Dear colleague,

The half-supply fall delay of an inverter that works below threshold and receives a step at its input is

$$t_{\rm f}=\frac{C\phi}{I_{\rm on}}\ln\left[1+\exp\left(\frac{V_{DD}}{2\phi}\right)\right],\qquad I_{\rm on}=I_0\exp\left(\frac{V_{DD}-V_T}{n\phi}\right),\qquad \phi=\frac{k_BT}{q}.\tag{1}$$

I derive this for you twice. The first derivation treats the output voltage as a continuous variable and solves its differential equation. The second counts electrons one by one and finds a mean first-passage time, without using the current law or the differential equation of the first. I then evaluate both for a model inverter and set out what each assumes.

## Circuit and conventions

The n-channel transistor has its source and body at ground, its gate on the input and its drain on the output node. The output voltage $V$ is therefore its drain-source voltage. Its current $I$ counts as positive when it flows from the output to ground. The node has a constant total capacitance $C$ to conductors at fixed potentials.

At $t=0$ the input jumps from zero to the supply voltage $V_{DD}$, with the output at $V_{DD}$. From then on I treat the p-channel transistor as an open circuit. The fall delay is the time at which the output first reaches $V_{DD}/2$.

In (1), $q$ is the elementary charge, taken positive, $k_B$ is Boltzmann's constant and $T$ is the temperature of the whole device. The threshold voltage $V_T$ is a constant greater than $V_{DD}$. The slope factor $n$ is also constant: raising the gate voltage $V_G$ by $\delta V_G$ lowers the potential energy of an electron in the channel by $q\,\delta V_G/n$. The current $I_0$ is the subthreshold current for $V\gg\phi$, extrapolated to $V_G=V_T$. I abbreviate

$$\tau=\frac{C\phi}{I_{\rm on}},\qquad a=\frac{V_{DD}}{2\phi},\qquad x=e^{-a},\tag{2}$$

so that the statement to be proved is $t_{\rm f}=\tau\ln(1+e^a)$.

## First derivation: the voltage waveform

**The current.** Take a channel of width $W$ and length $L$ in weak inversion. Its electrons obey Boltzmann statistics and are too few to affect the potential, which is set by the gate and is uniform along the channel. With no field along the channel, the current is carried by diffusion, with a constant diffusion coefficient $D$.

Let each end of the channel be in equilibrium with its contact. At the source end the number of electrons per unit area is then

$$\nu_s=\nu_T\exp\left(\frac{V_G-V_T}{n\phi}\right),$$

where $\nu_T$ is its value extrapolated to threshold. The electrochemical potential of electrons in the drain lies $qV$ below that in the source, so the density at the drain end is $\nu_d=\nu_s e^{-V/\phi}$.

In a steady state without generation or recombination, the electron flux is the same at every point of the channel. By Fick's law the density profile is then linear, and the current is $I=qWD(\nu_s-\nu_d)/L$. With $I_0=qWD\nu_T/L$ and $V_G=V_{DD}$ this becomes

$$I(V)=I_{\rm on}\left(1-e^{-V/\phi}\right).\tag{3}$$

**The equation of motion.** The charge on the node is $CV$, and it leaves through the transistor. If the steady-state law (3) holds at each instant, conservation of charge gives

$$C\frac{dV}{dt}=-I_{\rm on}\left(1-e^{-V/\phi}\right),\qquad V(0)=V_{DD}.\tag{4}$$

This equation becomes linear in the variable $u=e^{V/\phi}$, which is the ratio of the source density to the drain density. Since $du/dt=(u/\phi)\,dV/dt$,

$$\frac{du}{dt}=-\frac{I_{\rm on}}{C\phi}\,u\left(1-\frac1u\right)=-\frac{u-1}{\tau}.\tag{5}$$

The quantity $u-1$ thus decays exponentially with time constant $\tau$ from its initial value $e^{2a}-1$. Returning to the voltage, you have the whole falling edge:

$$V(t)=\phi\ln\left[1+\left(e^{2a}-1\right)e^{-t/\tau}\right].\tag{6}$$

**The crossing.** The waveform (6) decreases monotonically from $V_{DD}$ toward zero, so it passes $V_{DD}/2$ once. At that moment $u=e^a$, and therefore

$$e^a-1=\left(e^{2a}-1\right)e^{-t_{\rm f}/\tau}.$$

The factorisation $e^{2a}-1=(e^a-1)(e^a+1)$ leaves $e^{t_{\rm f}/\tau}=1+e^a$, or

$$t_{\rm f}=\tau\ln\left(1+e^a\right),$$

which is (1).

Taking $e^a$ out of the logarithm splits the delay into two parts:

$$t_{\rm f}=\frac{CV_{DD}}{2I_{\rm on}}+\tau\ln(1+x).\tag{7}$$

The first is the time that a constant current $I_{\rm on}$ needs to remove half the charge. The second is positive and accounts for the drop of the current as $V$ falls. For $a\to0$ the ratio $t_{\rm f}/\tau$ tends to $\ln2$, the half-decay time of a capacitor discharging through the resistance $\phi/I_{\rm on}$, in units of $\tau$.

The delay bends from this resistive limit onto the straight line of constant-current discharge within a few thermal voltages of half swing, as you see in the plot of $t_{\rm f}/\tau$ and its two parts against $a$. In these units the curves depend on no other parameter. The second part, which is the whole delay as $a\to0$, dies away as $e^{-a}$ at large $a$ and supplies only 1.6% of the delay at $a=3$.

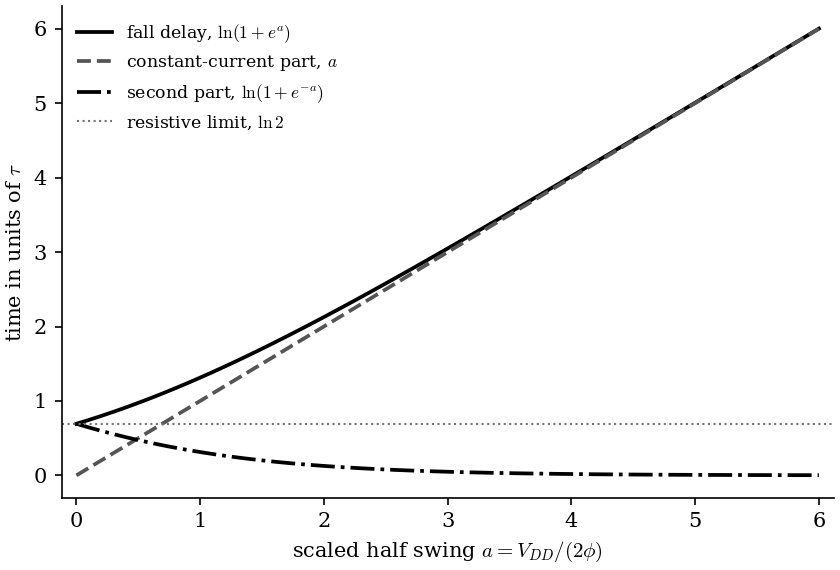

## Second derivation: counting electrons

**States and rates.** Now let the node carry a charge $Nq$, with $N$ an integer. Its voltage is $Nq/C$ and its electrostatic energy is $E_N=N^2q^2/(2C)$. I take the initial charge to be an even multiple of $q$, so that the node starts at $N=2M$ and reaches half the supply at $N=M$, where $M=CV_{DD}/(2q)$. The voltage step of one charge, in units of $\phi$, is

$$\varepsilon=\frac{q}{C\phi},\qquad\text{so that}\qquad \varepsilon M=a.$$

Electrons cross the channel in instantaneous random hops, whose rates depend on the present state and not on the past. A hop from source to drain lowers $N$ by one. I take its rate $\lambda$ to be thermally activated over the barrier on the source side, whose height is set by the gate and is independent of $N$. By the definition of $n$, the rate is proportional to $\exp[V_G/(n\phi)]$. Calling its value extrapolated to threshold $I_0/q$, I have at $V_G=V_{DD}$

$$\lambda=\frac{I_{\rm on}}{q},\qquad\text{so that}\qquad \frac1\lambda=\varepsilon\tau.$$

A hop from drain to source takes $N$ to $N+1$, at a rate $\mu_N$ that thermodynamics fixes. The node exchanges electrons with a single reservoir, the grounded source, so its equilibrium probabilities are proportional to $\exp(-E_N/k_BT)$. Detailed balance between neighbouring states requires

$$\mu_N\,e^{-E_N/k_BT}=\lambda\,e^{-E_{N+1}/k_BT}.$$

Since $E_N/k_BT=\varepsilon N^2/2$, the ratio of the rates is

$$\rho_N=\frac{\mu_N}{\lambda}=\exp\left[-\varepsilon\left(N+\tfrac12\right)\right].\tag{8}$$

**The time for one step down.** Let $\theta_N$ be the mean time to reach $N-1$ for the first time, starting from $N$. The node waits in state $N$ for a mean time $1/(\lambda+\mu_N)$. With probability $\lambda/(\lambda+\mu_N)$ it then steps down and has finished. Otherwise it steps up, and must first return to $N$ and then begin afresh. Hence

$$\theta_N=\frac{1}{\lambda+\mu_N}+\frac{\mu_N}{\lambda+\mu_N}\left(\theta_{N+1}+\theta_N\right).$$

Multiplying by $\lambda+\mu_N$ and cancelling $\mu_N\theta_N$ gives

$$\lambda\theta_N=1+\rho_N\,\lambda\theta_{N+1}.\tag{9}$$

To start this recursion, I close the ladder at a top state $K>2M$ by setting $\mu_K=0$, so that $\lambda\theta_K=1$. Repeated substitution gives

$$\lambda\theta_N=1+\rho_N+\rho_N\rho_{N+1}+\dots,$$

ending with the product that reaches $\rho_{K-1}$. By (8), the product of $j$ consecutive factors has the exponent

$$-\varepsilon\sum_{i=0}^{j-1}\left(N+i+\tfrac12\right)=-\varepsilon\left(Nj+\tfrac12j^2\right).$$

The series therefore converges as $K\to\infty$, and

$$\theta_N=\frac1\lambda\sum_{j=0}^{\infty}\exp\left[-\varepsilon\left(Nj+\tfrac12j^2\right)\right].\tag{10}$$

**The time for half the swing.** Because $N$ changes by one at a time, the passage from $2M$ to $M$ consists of $M$ successive first passages, each one step down. Its mean duration $\langle t\rangle$ is the sum of $\theta_N$ from $N=M+1$ to $N=2M$. All terms are positive, so I may sum over $N$ before summing over $j$.

The terms with $j=0$ contribute $M/\lambda=\tau a$. For each $j\ge1$ the sum over $N$ is geometric:

$$\sum_{N=M+1}^{2M}e^{-\varepsilon jN}=\frac{x^j-x^{2j}}{e^{\varepsilon j}-1}.$$

With $1/\lambda=\varepsilon\tau$, the mean delay is

$$\langle t\rangle=\tau\left[a+\sum_{j=1}^{\infty}w_j\,\frac{x^j-x^{2j}}{j}\right],\qquad w_j=\frac{\varepsilon j}{e^{\varepsilon j}-1}\,e^{-\varepsilon j^2/2}.\tag{11}$$

**The limit of many electrons.** Let $\varepsilon\to0$ at fixed $a$, which means $M\to\infty$. Each weight $w_j$ tends to 1. With unit weights, the series $\sum_{j\ge1}z^j/j=-\ln(1-z)$, used at $z=x$ and $z=x^2$, turns the bracket in (11) into

$$a+\ln\frac{1-x^2}{1-x}=a+\ln(1+x)=\ln\left(1+e^a\right).\tag{12}$$

This is (1) again. It remains to justify taking the limit term by term, which I do by bounding the difference.

The weight $w_j$ is a product of two factors between 0 and 1, so $1-w_j$ is at most the sum of their shortfalls from 1. The identity

$$\frac{z}{e^z-1}+\frac z2=\frac z2\coth\frac z2\ge1,$$

taken at $z=\varepsilon j$, shows that the first factor falls short by at most $\varepsilon j/2$. The second falls short by at most $\varepsilon j^2/2$. Thus $0\le1-w_j\le\varepsilon j(1+j)/2$. Inserting this in (11) and using $\sum_{j\ge0}(1+j)z^j=(1-z)^{-2}$, I obtain

$$0\le t_{\rm f}-\langle t\rangle\le\frac{q}{2I_{\rm on}}\left[\frac1{(1-x)^2}-\frac1{(1-x^2)^2}\right].\tag{13}$$

Since $q/I_{\rm on}=\varepsilon\tau$, the difference divided by $\tau$ vanishes with $\varepsilon$, and the second derivation is complete.

It also gives you a second reading of (7). The first part of the delay is the mean time for $M$ forward hops. The second part is the time spent undoing the hops that went backward.

## Numbers for a model inverter

Take an inverter of gate length 180 nm at a supply of 0.3 V and a temperature of 300 K. The gate length enters through the transistor parameters and the load. For these I assume a threshold of 0.45 V, a slope factor of 1.5, a current $I_0$ of 200 nA and a half swing of $M$ = 2000 elementary charges. The results belong to this model and not to a measured device.

| Quantity | Value |
|---|---|
| Thermal voltage $\phi$ | 25.9 mV |
| Load $C=2Mq/V_{DD}$ | 2.14 fF |
| On-current $I_{\rm on}$ | 4.18 nA |
| Time constant $\tau$ | 13.2 ns |
| Scaled half swing $a$ | 5.80 |
| Scaled voltage step $\varepsilon$ | 0.00290 |
| Fall delay $t_{\rm f}$ from (1) | 76.7 ns |
| Second term of (7) | 39.9 ps |
| $t_{\rm f}-\langle t\rangle$ from the series (11) | 0.116 ps |

The two routes differ by a fraction 1.5 × 10⁻⁶ of the delay. The difference of 0.1158 ps lies below the bound (13), which is 0.1160 ps.

In both routes, $V_T$ and $n$ enter the delay through $I_{\rm on}$ and not through the logarithm. Raising the threshold by $n\phi\ln2$, here 26.9 mV, therefore doubles the delay.

## What the first route assumes

The first route rests on three premises of its own:

1. Charge is continuous and the current has no fluctuations, so every falling edge follows the same waveform.
2. Electrons diffuse through a channel of uniform potential whose ends are in equilibrium with the contacts. This premise serves to establish (3), and the rest of the derivation holds for any device that obeys (3).
3. The current takes its steady-state value at each instant, so the charge stored in the channel is left out of the balance (4).

Under these premises the gate voltage need not be constant, and you can use the route to find what the step input contributes to (1). A varying gate voltage multiplies the right side of (5) by

$$g(t)=\exp\left[\frac{V_G(t)-V_{DD}}{n\phi}\right].$$

The solution is (6) with $t$ replaced by $G(t)=\int_0^t g(t')\,dt'$, and the output reaches half the supply when $G=t_{\rm f}$.

For a linear input ramp from zero to $V_{DD}$ of duration $t_r$, put $b=V_{DD}/(n\phi)$. Integration over the ramp gives $G(t_r)=t_r(1-e^{-b})/b$. If this is less than $t_{\rm f}$, the crossing comes after the ramp has ended, at the time $t_r+t_{\rm f}-G(t_r)$. Measured from the midpoint of the input, the delay is

$$t_{\rm ramp}=t_{\rm f}+t_r\left(\frac12-\frac{1-e^{-b}}{b}\right).\tag{14}$$

Here the p-channel transistor is taken as open throughout the ramp. For an assumed $t_r$ of 100 ns the condition on $G(t_r)$ is met, and (14) gives 114 ns in place of 76.7 ns.

## What the second route assumes

The second route uses no density profile, diffusion coefficient or current law. Its premises are these:

1. Hops are instantaneous and have no memory, and their rates are constant in time. This gives the recursion (9).
2. The forward rate is independent of the charge on the node.
3. The two rates obey detailed balance at the temperature $T$ with the energy $E_N$.
4. Every trial starts at $N=2M$, and the delay means the average time of first arrival at $N=M$.

Formula (1) then holds in the limit $\varepsilon\to0$, and (13) bounds its error at finite $\varepsilon$.

The current law is a consequence of this route. By (8), the mean current in the state of voltage $V=Nq/C$ is

$$q(\lambda-\mu_N)=I_{\rm on}\left[1-\exp\left(-\frac V\phi-\frac\varepsilon2\right)\right],$$

which tends to (3) as $\varepsilon\to0$. The routes agree because the same Boltzmann factor fixes the ratio of two densities in the first and the ratio of two rates in the second.

The same premises also give the spread of your individual delays about their mean. Let $s_N$ be the mean square of the time for one step down. That time is an exponentially distributed wait, followed with probability $\mu_N/(\lambda+\mu_N)$ by two independent passages. Squaring and averaging gives

$$(\lambda+\mu_N)s_N=2\theta_N+\mu_N\left(s_{N+1}+2\theta_{N+1}\theta_N+s_N\right).$$

With (9), the variance $v_N=s_N-\theta_N^2$ therefore obeys

$$v_N=\theta_N^2+\rho_N\left(v_{N+1}+\theta_{N+1}^2\right).$$

For $N>M$ we have $\rho_N<x$, and hence $1\le\lambda\theta_N\le1/(1-x)$. Induction downward from $v_K=1/\lambda^2$ then places $\lambda^2v_N$ between 1 and $(1+x)/(1-x)^3$. The $M$ passages are independent, so their variances add, and the standard deviation $\sigma$ of the delay satisfies

$$\frac{\sqrt M}{\lambda}\le\sigma\le\frac{\sqrt M}{\lambda}\sqrt{\frac{1+x}{(1-x)^3}}.\tag{15}$$

In the model, $\sigma$ lies between 1.714 ns and 1.725 ns, or about 2.2% of the delay. This spread, which the first route excludes by its first premise, is more than a thousand times the shift $t_{\rm f}-\langle t\rangle$ of the mean.

## What both routes assume

Both routes take operation below threshold, one temperature, a constant slope factor and a constant capacitance. They also share three idealisations of the circuit, which their agreement cannot test. I relax these one at a time, keeping the step input and the continuous voltage. Separating variables in the charge balance gives, for a starting voltage $V_0$ and a positive net discharge current $I_{\rm net}(V)$, the delay

$$t'=C\int_{V_{DD}/2}^{V_0}\frac{dV}{I_{\rm net}(V)}.\tag{16}$$

**No opposing current.** Suppose instead that the p-channel transistor mirrors the n-channel one, with the same $I_0$, $n$ and magnitude of threshold. With its gate at $V_{DD}$ it feeds the node with the current

$$I_p=e^{-b}I_{\rm on}\left[1-e^{-(V_{DD}-V)/\phi}\right].$$

On the upper half of the swing $V_{DD}-V\le V$, so $I_p\le e^{-b}I$. For $V_0=V_{DD}$, equation (16) then gives $t_{\rm f}\le t'\le t_{\rm f}/(1-e^{-b})$. In the model the delay grows by 0.036%, within the bound of 0.044%.

**No influence of the drain on the barrier.** Suppose instead that the threshold is $V_T+\eta(V_{DD}-V)$, with a constant $\eta>0$. The current (3) is then multiplied by $\exp[-\eta(V_{DD}-V)/(n\phi)]$, and in the second route $\lambda$ would depend on $N$. Over the half swing this factor lies between $e^{-\eta a/n}$ and 1, so $t_{\rm f}\le t'\le t_{\rm f}\,e^{\eta a/n}$. For an assumed $\eta$ of 0.03, the integral (16) gives a delay longer by 6.0%.

**No coupling from input to output.** Suppose instead that a fraction $f$ of $C$ connects the output to the input. The charge on the node is conserved during the step, so the output jumps to $V_0=(1+f)V_{DD}$. With the p-channel transistor still open, (5) applies from this new starting point and gives

$$t'=\tau\ln\frac{e^{2a(1+f)}-1}{e^a-1}.\tag{17}$$

This reduces to (1) at $f=0$. For an assumed $f$ of 0.1, the delay is longer by 20%.

For these assumed values, the input ramp, the coupling and the drain's influence on the barrier each change the delay by more than the opposing current does, and the opposing current changes it by more than the discreteness of charge changes its mean.